# Channel charge of a long silicon nanosheet: predict the response

A long silicon nanosheet has a gate above it and an identical gate below it. Its channel charge depends on the gate voltage, the drain voltage, the oxide thickness and the temperature. This guide derives one formula for the mean charge and then changes one condition at a time. At each **Predict** prompt, write down a sign and a rough size before reading on.

## 1. The model and its conventions

The coordinate $x$ runs from the source, $x=0$, to the drain, $x=L$. The electron charge per plan area of the sheet is $-Q(x)$, so $Q$ is a positive magnitude that counts the whole thickness. The electron quasi-Fermi potential $V(x)$ is $0$ at the source and $V_D$ at the drain. The thermal voltage is $v_t=k_BT/e$, with $e>0$.

The premises are:

- The channel is long: the field along $x$ is left out of Gauss's law across the sheet.
- The side faces, dopants, holes and oxide charge are left out.
- The electrons fill the thickness $t_s$ uniformly. This profile keeps its shape, and each electron's energy shifts by $-e\psi$, where $\psi$ is the potential averaged over the thickness.
- The electrons obey Boltzmann statistics, $Q=Q_*\,e^{(\psi-V)/v_t}$. The prefactor $Q_*$ depends on the sheet and on temperature, not on the oxide or the bias.
- The mobility $\mu$ is constant along the channel.

**Predict:** does the silicon itself add to the capacitance between gates and channel, or reduce it?

Each gate carries $Q/2$ per area, so the voltage across each oxide is $Qt_{ox}/(2\kappa_{ox}\varepsilon_0)$. Inside the sheet, with $y=0$ at mid-thickness and surface potential $\psi_s$, Poisson's equation gives

$$\psi(y)=\psi_s-\frac{Q}{2\kappa_s\varepsilon_0t_s}\left(\frac{t_s^2}{4}-y^2\right).$$

Averaging over $y$ puts $\psi$ below $\psi_s$ by $Qt_s/(12\kappa_s\varepsilon_0)$. The two voltages add, as for capacitors in series:

$$V_G-V_0-\psi=\frac{Q}{C},\qquad \frac1C=\frac{t_{ox}}{2\kappa_{ox}\varepsilon_0}+\frac{t_s}{12\kappa_s\varepsilon_0}.$$

Here $V_0$ is the gate voltage at which an uncharged sheet has $\psi=0$. The silicon term reduces $C$. Eliminating $\psi$ with the Boltzmann relation gives

$$V_G-V_0-V=\frac QC+v_t\ln\frac{Q}{Q_*}.$$

At fixed gate voltage, a step along the channel therefore obeys

$$dV=-\left(\frac{dQ}{C}+v_t\frac{dQ}{Q}\right).$$

## 2. From local charge to mean charge

For a sheet of width $w$, the current magnitude is $I=w\mu Q\,dV/dx$. Inserting $dV$ gives

$$I\,dx=-w\mu\left(\frac QC+v_t\right)dQ.$$

The first term is drift and the second is diffusion. In steady state $I$ is the same at every $x$, so the bracket tells how much channel length is spent on each interval of charge.

**Predict:** is the mean charge above or below the arithmetic mean of the end values $Q_s$ and $Q_d$?

The bracket grows with $Q$. More length is spent at high charge than at low charge, so the mean lies above the arithmetic mean when the ends differ. The integral gives the size:

$$\bar Q=\frac1L\int_0^LQ\,dx=\frac{\int_{Q_d}^{Q_s}Q\,(Q/C+v_t)\,dQ}{\int_{Q_d}^{Q_s}(Q/C+v_t)\,dQ}.$$

A common factor $Q_s-Q_d$ cancels, and the result is

$$\boxed{\bar Q=\frac{\dfrac{Q_s^2+Q_sQ_d+Q_d^2}{3C}+\dfrac{v_t(Q_s+Q_d)}{2}}{\dfrac{Q_s+Q_d}{2C}+v_t}}$$

The total channel charge has magnitude $wL\bar Q$. For $Q_s=Q_d$ the formula is continued by its limit, $\bar Q=Q_s$.

For predictions, measure charge in units of $Cv_t$: let $s=Q_s/(Cv_t)$, $d=Q_d/(Cv_t)$ and $\bar q=\bar Q/(Cv_t)$. The same result then reads

$$\bar q=\frac{s+d}{2}+\frac{(s-d)^2}{6(s+d+2)}.$$

The second term is the excess over the arithmetic mean.

**A first change: halve the mobility everywhere. Predict the effect on $\bar Q$ at fixed voltages.**

It is zero. The end charges follow from the voltages, and $\mu$ has cancelled from the mean. The current halves. Doubling $L$ also leaves $\bar Q$ unchanged, but it doubles the total charge.

## 3. The starting state

The model sheet is 6 nm thick, 60 nm wide and 1000 nm long, at 300 K. Each oxide is 2 nm thick and has an assumed relative permittivity of 3.9. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). These data give $C=$ 0.0296 F/m² and $v_t=$ 25.9 mV.

The gate voltage is set so that $s=$ 2, and the drain voltage is 50 mV. Here, moderate inversion means a normalised source charge of order one.

**Predict:** is the drain charge smaller than the source charge by the factor $e^{-V_D/v_t}$?

That factor would follow if the logarithm stood alone. The term $Q/C$ takes up part of the voltage, so the charge falls less. Subtracting the charge relation at the drain from that at the source gives

$$s+\ln s-(d+\ln d)=\frac{V_D}{v_t},\qquad d=W_0\!\left(s\,e^{\,s-V_D/v_t}\right),$$

where the Lambert function $W_0(z)$ is the positive solution of $W_0e^{W_0}=z$ for $z>0$. The values are $d=$ 0.883 and $\bar q=$ 1.48. The mean density is 7.09 × 10¹¹ electrons per cm², which makes 425 electrons in the channel as a statistical mean.

## 4. Raise the drain voltage

The drain voltage goes from 50 mV to 200 mV at fixed gate voltage.

**Predict:** which end responds, and can the channel be emptied this way?

**Reasoning.** The source has $V=0$, so its charge is unchanged. The drain charge falls. From the charge relation, $\partial d/\partial(V_D/v_t)=-d/(1+d)$. With the derivative of $\bar q$ this gives

$$\frac{\partial\bar q}{\partial(V_D/v_t)}=-\frac{2d\,(d+2s+3)}{3(s+d+2)^2}.$$

The sign is negative, and the response vanishes as $d\to0$. The mean then tends to the floor

$$\bar q_{\infty}=\frac{s(2s+3)}{3(s+2)}.$$

The ratio $\bar q_\infty/s$ grows from $1/2$ for $s\to0$ to $2/3$ for $s\to\infty$. Even a completely depleted drain end leaves more than half the source charge as the channel mean. From the starting state, the largest possible loss is 21.4 %.

**Calculation.** The new drain value is $d=$ 0.00641, and the mean becomes $\bar q=$ 1.17. The channel charge falls by 21.3 %.

**Check your method.** Extending the initial slope over the whole voltage step would give $\bar q=$ 0.355, which lies below the floor. The slope must be allowed to fade as the drain end empties.

How far can the drain voltage lower the mean charge? The plot shows $\bar q$ and $d$ against $V_D$ at fixed gate voltage, with $s=$ 2 and a temperature of 300 K, together with the straight line that extends the slope at $V_D=$ 50 mV. As the drain end empties, the mean levels off towards the floor $\bar q_\infty=$ 1.17, while the straight line cuts through it.

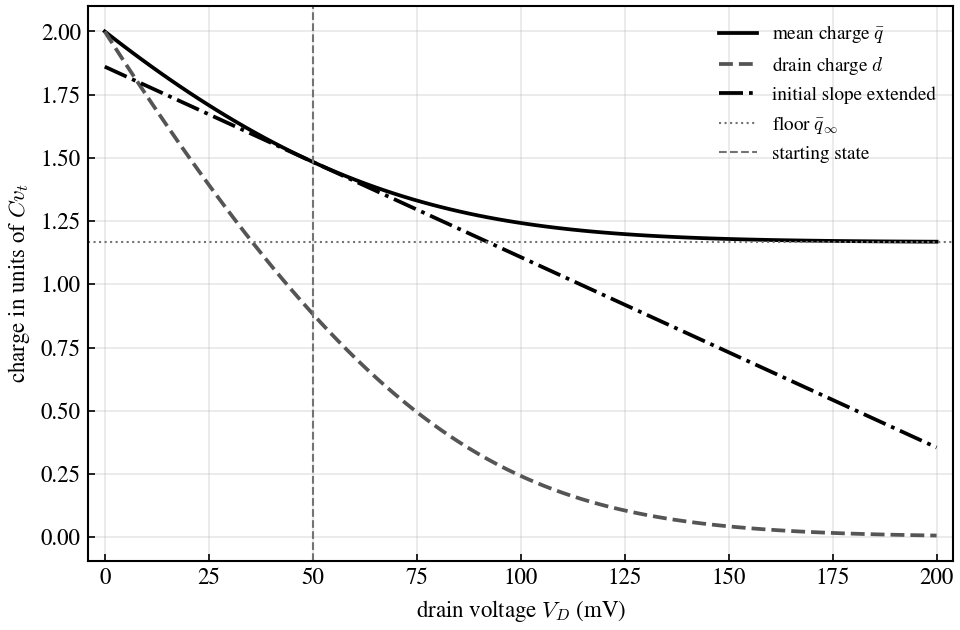

## 5. Raise the gate voltage

Return to the starting state. Raise $V_G$ by 20 mV and keep $V_D=$ 50 mV.

**Predict:** the charge rises, but is the gain per area larger or smaller than $C\,\Delta V_G$?

**Reasoning.** At each end, part of the gate step changes the logarithm and the rest changes $Q/C$. Thus $s$ responds by $s/(1+s)$ per thermal voltage, and $d$ by $d/(1+d)$. Since the mean depends on both ends, the chain rule gives

$$g\equiv\frac{\partial\bar q}{\partial(V_G/v_t)}=\frac{2\left[s^2+d^2+4sd+3(s+d)\right]}{3(s+d+2)^2}.$$

By Gauss's law, the two gates together carry the charge that balances the channel. The intrinsic gate capacitance at fixed source and drain voltages is therefore $wLCg$.

To compare it with $wLC$, subtract $g$ from one:

$$1-g=\frac{(s-d)^2+6(s+d+2)}{3(s+d+2)^2}>0.$$

So $0<g<1$ at every state of the model. The charge gain is positive and smaller than $C\,\Delta V_G$, also for a finite step.

**Predict the size:** the starting state has $g=$ 0.573. Multiply it by the gate step in units of $v_t$.

The linear estimate is $\Delta\bar q\approx$ 0.443, a rise of 29.9 %.

**Calculation.** For the finite step, the end charges are

$$s'=W_0\!\left(s\,e^{s+\Delta V_G/v_t}\right),\qquad d'=W_0\!\left(d\,e^{d+\Delta V_G/v_t}\right).$$

They are 2.54 and 1.28, and the mean becomes 1.95. The charge rises by 31.7 %, more than the linear estimate. The reason is visible in $g$, which has grown to 0.641 at the end of the step. The average slope over the step lies between the two values of $g$.

## 6. Thicken both oxides

Return to the starting state. Increase each oxide from 2 nm to 3 nm, with all terminal voltages fixed. The permittivity, $V_0$ and $Q_*$ stay the same.

**Predict:** by what fraction does $C$ fall, and does the charge fall by the same fraction?

**Reasoning about $C$.** The silicon term in $1/C$ is unchanged. Hence $C$ falls less than $1/t_{ox}$ does. Its ratio is $r=C'/C=$ 0.700, a drop of 30 %.

**Reasoning about the charge.** Write the charge relation as $q+\ln q=\text{constant}-\ln C$ at fixed voltages. A fall in $C$ acts on the *normalised* charge like a rise in gate voltage, but the unit $Cv_t$ itself shrinks. For a small change,

$$\frac{d\ln\bar Q}{d\ln C}=1-\frac{g}{\bar q}.$$

**Predict:** can the second term outweigh the first?

Put $S=s+d$ and $P=sd$. Then

$$3(S+2)^2(\bar q-g)=2S^3+5S^2-2PS-8P.$$

Because $P\le S^2/4$, the right side is at least $\tfrac32S^3+3S^2$, which is positive. Thus $0<g/\bar q<1$. The charge falls, but by a smaller fraction than the capacitance. This holds for finite steps too, since it holds at every state along the way.

At the starting state the sensitivity is 0.614. The estimate $\bar Q'/\bar Q\approx r^{\,1-g/\bar q}$ predicts a fall of 19.7 %.

**Calculation.** The new normalised end charges are

$$s'=W_0\!\left(\frac{s\,e^s}{r}\right),\qquad d'=W_0\!\left(\frac{d\,e^d}{r}\right),$$

or 2.24 and 1.06. Their mean is 1.69 in the new unit $C'v_t$. Converting back with the factor $r$ gives 1.19 in the old unit. The channel charge falls by 20.1 %.

**Check your method.** If you compared 1.69 directly with 1.48, you found a rise. That comparison mixes two units of charge.

## 7. Recover the lost charge with the gate

Keep the thicker oxides and the same drain voltage.

**Predict:** what increase of $V_G$ restores the original $\bar Q$?

**Reasoning.** The gate must act upward, since $g>0$. For small changes, the two contributions cancel when

$$\left(1-\frac g{\bar q}\right)d\ln C+\frac g{\bar q}\frac{dV_G}{v_t}=0.$$

Using the starting sensitivity for the whole change gives

$$\Delta V_G\approx v_t\left(\frac{\bar q}{g}-1\right)\ln\frac1r,$$

which is 14.7 mV.

**Calculation.** Solving the full condition, with both end charges following the gate, gives 17.4 mV. The linear estimate has the right sign and is too small for this step.

## 8. Warm the sheet at fixed end charges

Take the state of section 4, with $V_D=$ 200 mV and the original oxides. Warm the sheet from 300 K to 400 K. Reset the gate and drain voltages so that $Q_s$ and $Q_d$ keep their values in coulombs per area. The model takes $C$ as unchanged.

**Predict:** with both ends held, does the mean stay the same?

**Reasoning.** The length spent on an interval $dQ$ is proportional to $Q/C+v_t$. Warming raises the constant part, so the preference for high charge weakens. The mean moves down towards the arithmetic mean. In physical units,

$$\bar Q=\frac{Q_s+Q_d}{2}+\frac{(Q_s-Q_d)^2}{6(Q_s+Q_d+2Cv_t)}.$$

The excess falls as $v_t$ rises. It also has a ceiling: since $(Q_s-Q_d)^2\le(Q_s+Q_d)^2$, it is at most one third of the arithmetic mean. Temperature at fixed end charges can therefore take away at most a quarter of $\bar Q$.

**Calculation.** In the original unit $Cv_t$ at 300 K, the mean goes from 1.17 to 1.14. The fall is 2.02 %.

**Predict:** must the drain voltage be raised or lowered to hold the end charges?

Integrating $dV$ gives

$$V_D=\frac{Q_s-Q_d}{C}+v_t\ln\frac{Q_s}{Q_d}.$$

The logarithm is positive, so $V_D$ must rise. It reaches 249 mV.

## 9. Compare your predictions

| Change | What is held | Change of $\bar Q$ |
|---|---|---|
| Mobility halved | All voltages | None |
| $V_D$ raised to 200 mV | Gate voltage | Fall of 21.3 % |
| $V_G$ raised by 20 mV | Drain voltage | Rise of 31.7 % |
| Oxides thickened to 3 nm | All voltages | Fall of 20.1 % |
| Warmed to 400 K | End charges | Fall of 2.02 % |

The last row starts from $V_D=$ 200 mV, and the others start from the state of section 3. The percentages belong to the model sheet with its assumed oxide permittivity.